# Bracketing the energy of a Hubbard dimer without solving it

## Problem

Two coupled dots in a model semiconductor channel hold $N=2$ electrons. Each dot is one site of a Hubbard dimer,

$$
\hat H[v]=-t\sum_{\sigma}\left(\hat c^\dagger_{1\sigma}\hat c_{2\sigma}+\hat c^\dagger_{2\sigma}\hat c_{1\sigma}\right)+U\sum_{i}\hat n_{i\uparrow}\hat n_{i\downarrow}+\sum_i v_i\hat n_i ,
$$

with an assumed hopping $t$ = 1 meV and an assumed on-site repulsion $U$ = 4 meV. The potentials $v_i$ are potential energies per electron, and $\Delta=v_2-v_1$ is the site-potential difference. Two gate settings are given:

- Setting A: $v_1$ = 1 meV, $v_2$ = 3 meV.
- Setting B: $v_1$ = 2 meV, $v_2$ = 8 meV.

A third setting M is the mixture $v^M=(1-\lambda)v^A+\lambda v^B$ with $\lambda$ = 0.25.

1. Find the ground-state energies $E_A$ and $E_B$.
2. Bracket $E_M$ using the solutions for A and B alone.
3. Find the bracket that follows from $E_A$, monotonicity and the gauge shift.
4. Solve M directly. Then raise both sites by $c$ = 5 meV and give the new energy.

## Solution

### Step 1: Reduce two electrons to one equation

Use the singlet states

$$
|20\rangle=\hat c^\dagger_{1\uparrow}\hat c^\dagger_{1\downarrow}|0\rangle,\quad
|02\rangle=\hat c^\dagger_{2\uparrow}\hat c^\dagger_{2\downarrow}|0\rangle,\quad
|S\rangle=\tfrac{1}{\sqrt2}\left(\hat c^\dagger_{1\uparrow}\hat c^\dagger_{2\downarrow}-\hat c^\dagger_{1\downarrow}\hat c^\dagger_{2\uparrow}\right)|0\rangle .
$$

Hopping connects each doubly occupied state to $|S\rangle$ with matrix element $-\sqrt2\,t$. The three triplet states have energy $v_1+v_2$.

Write $E=v_1+v_2-\varepsilon$ and let $a,b,s$ be the amplitudes of $|20\rangle,|02\rangle,|S\rangle$. The eigenvalue equations are

$$
(U-\Delta+\varepsilon)a=\sqrt2\,t\,s,\qquad (U+\Delta+\varepsilon)b=\sqrt2\,t\,s,\qquad \varepsilon s=\sqrt2\,t\,(a+b).
$$

**Predict:** what remains when $a$ and $b$ are eliminated?

**Answer:**

$$
\varepsilon=\frac{2t^2}{U+\varepsilon-\Delta}+\frac{2t^2}{U+\varepsilon+\Delta}.
$$

Look for $\varepsilon>0$ with $U+\varepsilon>|\Delta|$. There the left side rises and the right side falls. The right side is larger at the lower end of this range, and the left side is larger for large $\varepsilon$, so there is one root. It is the largest $\varepsilon$, hence the lowest singlet energy. Since $\varepsilon>0$, it also lies below the triplets.

For A, $\Delta$ = 2.0 meV gives $\varepsilon$ = 0.962 meV. For B, $\Delta$ = 6.0 meV gives $\varepsilon$ = 2.766 meV. Adding $v_1+v_2$ yields

- $E_A$ = 4.000 meV − 0.962 meV = **3.038 meV**,
- $E_B$ = 10.000 meV − 2.766 meV = **7.234 meV**.

### Step 2: Bound the mixture from below

For a normalized two-electron state $\Psi$, let $F_\Psi$ be the expectation value of hopping plus repulsion, and let $n_i$ be its site occupations. The variational principle reads

$$
E[v]=\min_\Psi\left\{F_\Psi+\sum_i v_i n_i(\Psi)\right\}.
$$

For fixed $\Psi$, the bracket is affine in $v$.

**Predict:** does the minimum of affine functions lie above or below its chords?

**Answer:** above. For every $\Psi$,

$$
\langle\hat H[v^M]\rangle=(1-\lambda)\langle\hat H[v^A]\rangle+\lambda\langle\hat H[v^B]\rangle\ge(1-\lambda)E_A+\lambda E_B .
$$

Minimizing the left side over $\Psi$ gives concavity:

$$
E_M\ge(1-\lambda)E_A+\lambda E_B .
$$

Numerically, the lower bound is 0.75 × 3.038 meV + 0.25 × 7.234 meV = **4.087 meV**.

### Step 3: Bound it from above

**Predict:** which state, already known, can serve as a trial state at $v^M$?

**Answer:** the ground state of A. Let $\delta_i=v_i^M-v_i^A$. The variational principle gives

$$
E_M\le E_A+\sum_i n_i^A\delta_i .
$$

Set $s=1$ in the eigenvalue equations. Then

$$
a=\frac{\sqrt2\,t}{U+\varepsilon-\Delta},\quad b=\frac{\sqrt2\,t}{U+\varepsilon+\Delta},\quad
n_1=\frac{1+2a^2}{1+a^2+b^2},\quad n_2=2-n_1 .
$$

For A these give $n_1$ = 1.147 and $n_2$ = 0.853. The potential changes are $\delta_1$ = 0.25 meV and $\delta_2$ = 1.25 meV. The upper bound is therefore

3.038 meV + 1.147 × 0.25 meV + 0.853 × 1.25 meV = **4.391 meV**.

The bracket from A and B has a width of 0.304 meV.

### Step 4: Use monotonicity and the gauge shift

Suppose $v_i\le w_i$ on both sites. Since $n_i\ge0$, every trial state has $\langle\hat H[v]\rangle\le\langle\hat H[w]\rangle$. Taking minima gives $E[v]\le E[w]$.

**Predict:** what happens to $E$ if both potentials rise by the same $c$?

**Answer:** every expectation value rises by $c(n_1+n_2)=Nc$, so

$$
E[v+c]=E[v]+Nc .
$$

Now combine the two properties. On each site,

$$
v_i^A+\min_j\delta_j\le v_i^M\le v_i^A+\max_j\delta_j .
$$

Monotonicity orders the three energies, and the gauge shift evaluates the outer two:

$$
E_A+N\min_j\delta_j\le E_M\le E_A+N\max_j\delta_j .
$$

With $N=2$, this places $E_M$ between **3.538 meV** and **5.538 meV**. The bracket from Steps 2 and 3 lies inside this one: it also uses $E_B$ and the occupations of A.

### Step 5: Check by solving M

Setting M has $v_1$ = 1.25 meV and $v_2$ = 4.25 meV, so $\Delta$ = 3.0 meV. The equation of Step 1 gives $\varepsilon$ = 1.168 meV.

| Setting | $\Delta$ (meV) | $-\varepsilon$ (meV) | $E$ (meV) |
|---|---:|---:|---:|
| A | 2.0 | -0.962 | 3.038 |
| M | 3.0 | -1.168 | 4.332 |
| B | 6.0 | -2.766 | 7.234 |

Thus $E_M$ = **4.332 meV**, inside both brackets. Raising both sites by 5 meV changes it to 4.332 meV + 2 × 5 meV = **14.332 meV**, with $\Delta$ and $\varepsilon$ unchanged.

The plot below shows the ground-state energy along the whole mixture from A ($\lambda=0$) to B ($\lambda=1$), together with the bounds of Steps 2 and 3, for $t$ = 1 meV and $U$ = 4 meV. The energy curve bends above the chord and meets it at both ends, whereas it meets the upper bound only at A. The bracket therefore widens steadily as the mixture moves away from A.

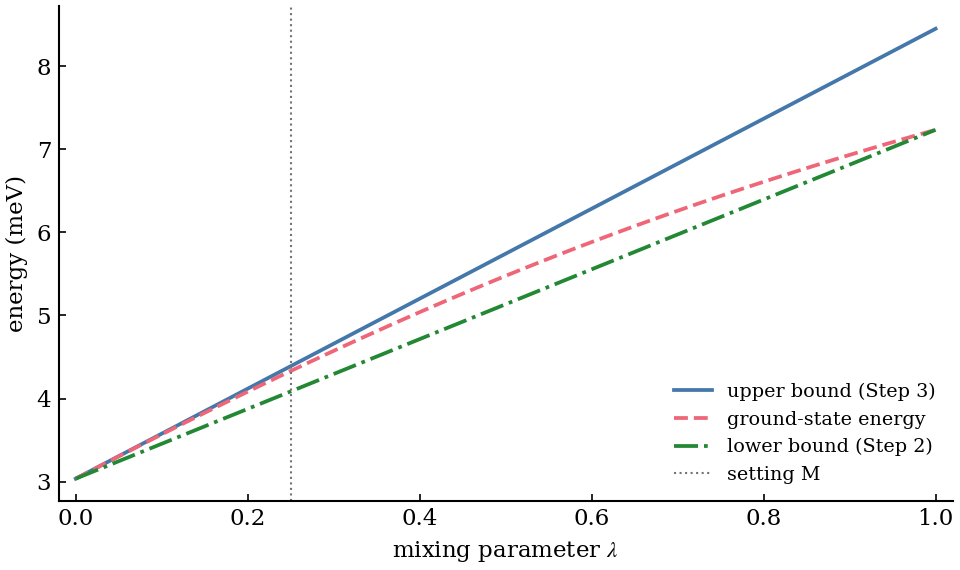

**Predict:** $E$ rises down the table while $-\varepsilon$ falls. Does this contradict monotonicity?

**Answer:** no. From A to M to B both site potentials rise, so monotonicity requires $E$ to rise. The quantity $-\varepsilon(\Delta)$ is the energy at $v=(-\Delta/2,\Delta/2)$. Increasing $\Delta$ there lowers one site and raises the other, so monotonicity does not order these energies.

Concavity does. Exchanging the sites shows that $-\varepsilon(\Delta)$ is even. If $0\le\Delta<\Delta'$, then $\Delta$ is a mixture of $-\Delta'$ and $\Delta'$, where the energies are equal. Hence

$$
-\varepsilon(\Delta)\ge-\varepsilon(\Delta') .
$$

At fixed mean potential, a larger site-potential difference cannot raise the ground-state energy.